### 1. What is in series with what?

All capacitances and admittances are per unit gate area. Signals are small and vary as $e^{j\omega t}$ with $\omega>0$, and $q$ is the elementary charge. Three premises define the circuit.

1. The structure is laterally uniform, and the oxide is a lossless capacitor $C_{ox}>0$.
2. Everything beneath the oxide, interface traps included, has the admittance $Y_p=G_p+j\omega C_p$ with $C_p\ge0$ and $G_p\ge0$. Both may depend on bias and frequency.
3. The same current passes through these two elements, and the meter reports their combination as a parallel pair, $Y_m=G_m+j\omega C_m$.

Define the complex capacitance of any admittance as $C^*=Y/(j\omega)=C-jG/\omega$. Impedances in series add, so

$$\frac1{C_m^*}=\frac1{C_{ox}}+\frac1{C_p^*}.\tag{1}$$

Write $z=C_p^*/C_{ox}=x-jy$ and $w=C_m^*/C_{ox}=u-jv$. Premise 2 reads $x\ge0$, $y\ge0$, and the measured point is $(C_m,\,G_m/\omega)=C_{ox}(u,v)$. Equation (1) becomes

$$w=\frac{z}{1+z}=1-\frac1{1+z}.\tag{2}$$

### 2. Where does the circle come from?

Multiply the numerator and denominator of the last fraction by $1+x+jy$. With $M=|1+z|^2=(1+x)^2+y^2$, the real and imaginary parts give

$$1-u=\frac{1+x}{M},\qquad v=\frac{y}{M}.$$

Squaring and adding gives $(1-u)^2+v^2=1/M$. Since $(u-\tfrac12)^2=(1-u)^2-(1-u)+\tfrac14$,

$$\left(u-\tfrac12\right)^2+v^2=\frac1M-\frac{1+x}{M}+\frac14=\frac14-\frac{x}{M}.\tag{3}$$

The two sign conditions now do separate jobs: $x\ge0$ puts the point inside or on a circle, and $y\ge0$ puts it in the upper half. In the measured quantities,

$$\boxed{\left(C_m-\frac{C_{ox}}2\right)^2+\left(\frac{G_m}{\omega}\right)^2\le\left(\frac{C_{ox}}2\right)^2,\qquad 0\le\frac{G_m}{\omega}\le\frac{C_{ox}}2.}\tag{4}$$

This is a half-disc of diameter $C_{ox}$. By (3), its top is reached when $x=0$ and $u=\tfrac12$, which requires $y=1$. The interface is then a pure conductance, $G_p=\omega C_{ox}$.

### 3. Can the same premises give a tighter bound?

Solving (2) gives $z=w/(1-w)$, or

$$x=\frac{u-u^2-v^2}{(1-u)^2+v^2},\qquad y=\frac{v}{(1-u)^2+v^2}.\tag{5}$$

Both are non-negative throughout the half-disc. Every point of it except the corner $w=1$ therefore belongs to an allowed interface admittance, and the corner is the limit $|z|\to\infty$. A tighter bound needs a further premise.

For $w\ne0$ we have $1/w=(u+jv)/(u^2+v^2)$, so (4) is equivalent to $\mathrm{Re}(1/w)\ge1$ together with $\mathrm{Im}(1/w)\ge0$. An added series resistance $R_s\ge0$ contributes $j\omega R_sC_{ox}$ to $1/w$ and preserves both conditions. A point inside the half-disc is thus no proof that the loss comes from traps. In what follows $R_s=0$.

### 4. Why do traps satisfy the sign conditions?

Take a non-degenerate n-type semiconductor whose space charge contributes a lossless capacitance $C_D\ge0$. Its surface electron density follows a change $\delta\psi$ of the surface potential without delay: $n_s=n_0\exp(q\,\delta\psi/k_BT)$. The traps lie in the interface plane and exchange electrons with the conduction band; holes are left out of the model.

A level with areal density $N_t$, capture coefficient $c_n$ and emission rate $e_n$ has an occupancy $f$ that obeys

$$\frac{df}{dt}=c_nn_s(1-f)-e_nf.$$

In equilibrium $f$ is the Fermi function $f_0$ and the right side vanishes, so $c_nn_0+e_n=c_nn_0/f_0$. With $\tau_n=1/(c_nn_0)$, the terms of first order in the signal are

$$j\omega\,\delta f=\frac{1-f_0}{\tau_n}\,\frac{q\,\delta\psi}{k_BT}-\frac{\delta f}{f_0\tau_n}.$$

The trapped charge changes by $\delta Q=-qN_t\,\delta f$. The complex capacitance of the traps, $C_t^*=-\delta Q/\delta\psi$, is then

$$C_t^*=\frac{C_{it}}{1+j\omega\tau},\qquad C_{it}=\frac{q^2N_tf_0(1-f_0)}{k_BT},\qquad \tau=f_0\tau_n.\tag{6}$$

Its capacitance $C_{it}/(1+\omega^2\tau^2)$ and its loss $C_{it}\,\omega\tau/(1+\omega^2\tau^2)$ are both non-negative. The charges of independent levels add to the space charge, so $C_p^*=C_D+C_t^*$ satisfies premise 2 when $C_t^*$ is any sum of terms of the form (6).

### 5. Which ceiling can the traps reach?

Define

$$A=C_{ox}+C_D,\qquad \zeta=\frac{C_t^*}{A},\qquad \kappa=\frac{C_{it}}{A}.$$

Equation (2) gives $C_m^*=C_{ox}-C_{ox}^2/[A(1+\zeta)]$. Using $1/(1+\zeta)=1-\zeta/(1+\zeta)$,

$$C_m^*=\frac{C_{ox}C_D}{A}+\frac{C_{ox}^2}{A}\,\frac{\zeta}{1+\zeta}.\tag{7}$$

The last factor is the map (2) again, and $\zeta$ obeys the same sign conditions as $z$. The point therefore lies in a smaller half-disc, whose diameter runs from $C_{ox}C_D/A$ to $C_{ox}$. Let $P$ be the maximum of $G_m/\omega$ over frequency at fixed bias. Then

$$P\le P_{\max}=\frac{C_{ox}^2}{2(C_{ox}+C_D)}\le\frac{C_{ox}}2.\tag{8}$$

Now compare samples in which all trap densities are scaled by a common factor, at the same surface potential, so that $C_D$ and the time constants are unchanged. For several levels, $C_{it}$ denotes the sum of their static capacitances. Define the sensitivity

$$S=\frac{d\ln P}{d\ln C_{it}}.$$

To first order, a relative error $\epsilon$ in the peak height produces a relative error $\epsilon/S$ in the inferred density.

If trap capacitances $C_1<C_2$ give peaks $P_1$ and $P_2$, the mean of $S$ over that logarithmic interval is

$$\bar S=\frac{\ln(P_2/P_1)}{\ln(C_2/C_1)}\le\frac{\ln(P_{\max}/P_1)}{\ln(C_2/C_1)}.$$

The upper limit tends to zero as $C_2$ grows, whatever the distribution of time constants. The ceiling itself thus forces a loss of sensitivity.

### 6. How fast is sensitivity lost for one level?

Insert (6) into the last factor of (7):

$$\frac{\zeta}{1+\zeta}=\frac{\kappa}{1+\kappa+j\omega\tau}=\frac{\kappa}{1+\kappa}\,\frac1{1+j\omega\tau/(1+\kappa)}.$$

This is again a single relaxation, with reduced strength and a shorter time constant. Its loss is proportional to $\xi/(1+\xi^2)$ with $\xi=\omega\tau/(1+\kappa)$, which has the maximum $\tfrac12$ at $\xi=1$. The measured peak therefore has

$$\omega_m=\frac{1+\kappa}{\tau},\qquad P=P_{\max}\frac{\kappa}{1+\kappa},\qquad S=\frac1{1+\kappa}.\tag{9}$$

For $\kappa\ll1$ the peak is proportional to the density. At $C_{it}=C_{ox}+C_D$ half the sensitivity is gone. The scale of saturation is thus $C_{ox}+C_D$, which reduces to $C_{ox}$ when $C_D\ll C_{ox}$. An error bar extending to $(1+\epsilon)P$ reaches $P_{\max}$ once $\kappa\ge1/\epsilon$, and the height then sets no upper limit on $C_{it}$.

To see what the peak position still measures, write (6) as $1/C_t^*=1/C_{it}+j\omega R_t$. This is a capacitor in series with the capture resistance

$$R_t=\frac{\tau}{C_{it}}=\frac{k_BT}{q^2N_tc_nn_0(1-f_0)}.$$

Then $\omega_m=(1/A+1/C_{it})/R_t$, which approaches $1/(R_tA)$ for $\kappa\gg1$. The position of a saturated peak measures the product $N_tc_n$, and a density follows from it if the capture coefficient, $n_0$ and $f_0$ are known independently.

### 7. What changes for a continuum of levels?

Let the density per unit energy $D_{it}$ and the coefficient $c_n$ be constant, and extend the energy integral over the whole range of $f_0$. Replace $N_t$ by $D_{it}\,dE$ in (6) and use $f_0(1-f_0)\,dE/k_BT=-df_0$. With $C_{it}=q^2D_{it}$ and $s=\omega\tau_n$,

$$C_t^*=C_{it}\int_0^1\frac{df_0}{1+jsf_0}=C_{it}\,\frac{\ln(1+js)}{js}=C_{it}\,(g_1-jg_2),$$

$$g_1=\frac{\arctan s}{s},\qquad g_2=\frac{\ln(1+s^2)}{2s}.\tag{10}$$

The interface loss $G_p/\omega=C_{it}g_2$ has its maximum at $s_p$ = 1.98, where $g_2$ = 0.402.

For the measured loss put $\zeta=re^{-j\theta}$, so that $r=\kappa\sqrt{g_1^2+g_2^2}$ and $\tan\theta=g_2/g_1$. The imaginary part of (7) gives

$$h\equiv\frac{G_m/\omega}{P_{\max}}=\frac{2r\sin\theta}{1+2r\cos\theta+r^2}=\frac{2\kappa g_2}{(1+\kappa g_1)^2+\kappa^2g_2^2}.\tag{11}$$

At fixed frequency, scaling the density changes $r$ and leaves $\theta$ alone. The peak also moves in frequency, but that shift contributes nothing to first order because $\partial h/\partial s=0$ there. Hence $S$ is $\partial\ln h/\partial\ln r$ taken at the measured peak:

$$S=\frac{1-r^2}{1+2r\cos\theta+r^2}.\tag{12}$$

The continuum also approaches the ceiling (8). The modulus $\sqrt{g_1^2+g_2^2}$ is continuous, starts at 1, has no zero and tends to 0 at large $s$. For $\kappa>1$ there is therefore a value $s_1$ at which $r=1$, and $s_1\to\infty$ as $\kappa\to\infty$. At that value (11) gives $h=\sin\theta/(1+\cos\theta)=\tan(\theta/2)$.

By (10), $\tan\theta$ grows like $(2/\pi)\ln s_1$, so $\theta\to\pi/2$ and $h\to1$. The ratio $P/P_{\max}$ lies between this $h$ and 1, and so $P\to P_{\max}$.

### 8. Why not just remove the oxide by calculation?

Equation (5) recovers $C_p$ and $G_p$ from error-free data, but it magnifies errors. Differentiating $z=w/(1-w)$ gives $dz/dw=(1+z)^2$. Since $M=1+2x+|z|^2>|z|^2$, a small reading error $\delta w$ produces

$$\frac{|\delta z|}{|z|}=\frac{M}{|z|}\,|\delta w|>|z|\,|\delta w|.$$

The maximum of the interface loss lies at $\omega\tau=1$ for one level and at $s=s_p$ for the continuum, independently of the density. At that frequency the trap part of $z$ is proportional to $C_{it}/C_{ox}$, so the magnification grows without limit as the density rises.

To first order, a relative error in the oxide capacitance is magnified in the extracted conductance when $C_p>C_{ox}/2$. Suppose the inversion uses $(1+\eta)C_{ox}$, and put $\beta=\eta/(1+\eta)$. By (1), the extracted complex capacitance, marked by a prime, obeys $1/C_p^{*\prime}=1/C_p^*+\beta/C_{ox}$. Therefore

$$\frac{C_p^{*\prime}}{C_{ox}}=\frac{z}{1+\beta z}=\frac{z+\beta|z|^2}{|1+\beta z|^2},\qquad \frac{G_p'}{G_p}=\frac1{(1+\beta x)^2+\beta^2y^2}.\tag{13}$$

To first order in $\eta$, the relative error of the extracted conductance is $-2\eta\,C_p/C_{ox}$.

### 9. Numerical illustration: thick SiO₂ on 4H-SiC

Consider a model capacitor with an oxide 50 nm thick at 300 K. The bias holds the Fermi level at the interface $\Delta E$ = 0.4 eV below the conduction band edge. This depth is 12 % of the compiled 4H-SiC band gap of 3.26 eV (Deguchi, 2016).

The following parameters are assumed, and the results are those of the model:

- relative permittivities $\varepsilon_{ox}$ = 3.9 and $\varepsilon_s$ = 10;
- a fully ionised donor density $N_D$ = 10¹⁶ cm⁻³;
- an effective density of states $N_c$ = 2 × 10¹⁹ cm⁻³;
- a capture coefficient $c_n$ = 10⁻⁹ cm³/s.

The band bending $V_b$ follows from $qV_b=\Delta E-k_BT\ln(N_c/N_D)$ and is 0.204 V. We adopt the depletion approximation, $C_D=\sqrt{q\varepsilon_s\varepsilon_0N_D/(2V_b)}$, which gives 59.0 nF/cm². The surface density $n_0=N_c\exp(-\Delta E/k_BT)$ gives $\tau_n$ = 0.262 ms, so the interface loss peaks at 1.20 kHz.

For the oxide thickness $t_{ox}$, the capacitance $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$ is 69.1 nF/cm². The general bound (4) limits $G_m/\omega$ to 34.5 nF/cm², and (8) lowers the limit to $P_{\max}$ = 18.6 nF/cm². The condition $\kappa=1$ is met at $D_{it}$ = 8.00 × 10¹¹ cm⁻² eV⁻¹.

The table treats four assumed densities with the continuum (10). The measured peak is found by maximising (11) numerically, and $S$ follows from (12). The last column is (13) at $s=s_p$, for an oxide capacitance taken 1 % too large.

| $D_{it}$ (cm⁻² eV⁻¹) | $\kappa$ | Peak $G_p/\omega$ (nF/cm²) | $P$ (nF/cm²) | $\omega_m/2\pi$ (kHz) | $S$ | $G_p'/G_p$ |
|---|---|---|---|---|---|---|
| 10¹¹ | 0.125 | 6.45 | 1.64 | 1.39 | 0.877 | 0.981 |
| 10¹² | 1.25 | 64.5 | 7.73 | 3.49 | 0.411 | 0.959 |
| 10¹³ | 12.5 | 645 | 12.8 | 38.7 | 0.102 | 0.769 |
| 10¹⁴ | 125 | 6450 | 14.8 | 557 | 0.0380 | 0.164 |

From the second row on, the interface loss exceeds $C_{ox}/2$, while every measured peak stays below $P_{\max}$. In the last two rows the continuum keeps more sensitivity than a single level of equal $\kappa$, for which (9) gives 0.0740 and 0.00793.

Even so, the tenfold rise in density between those two rows raises the measured peak by just 16 %. To first order, an error of 1 % in the peak height becomes an error in $D_{it}$ of 1.1 % in the first row, 9.8 % in the third and 26 % in the fourth.

The measured peak first rises in proportion to the trap density, bends over around $\kappa=1$ and flattens below $P_{\max}$ = 18.6 nF/cm², well short of the general bound $C_{ox}/2$. The plot shows $P$ against $D_{it}$ at fixed $C_{ox}$ = 69.1 nF/cm² and $C_D$ = 59.0 nF/cm², on logarithmic axes, so that the slope of each curve is the sensitivity $S$. The continuum, from the maximum of (11), approaches the ceiling more slowly than a single level of equal $\kappa$, from (9).

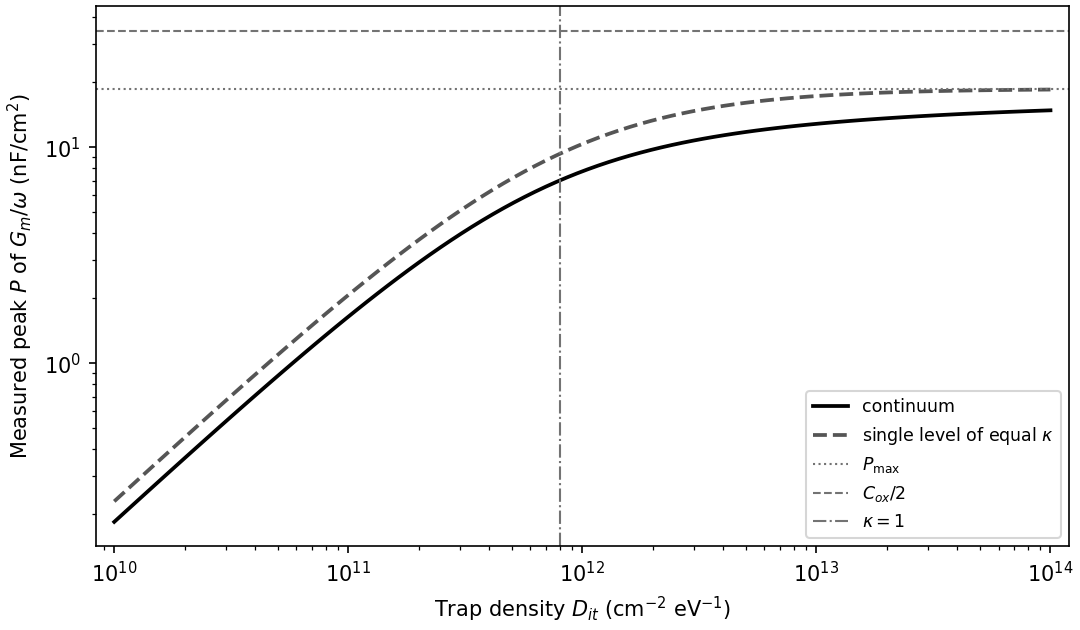

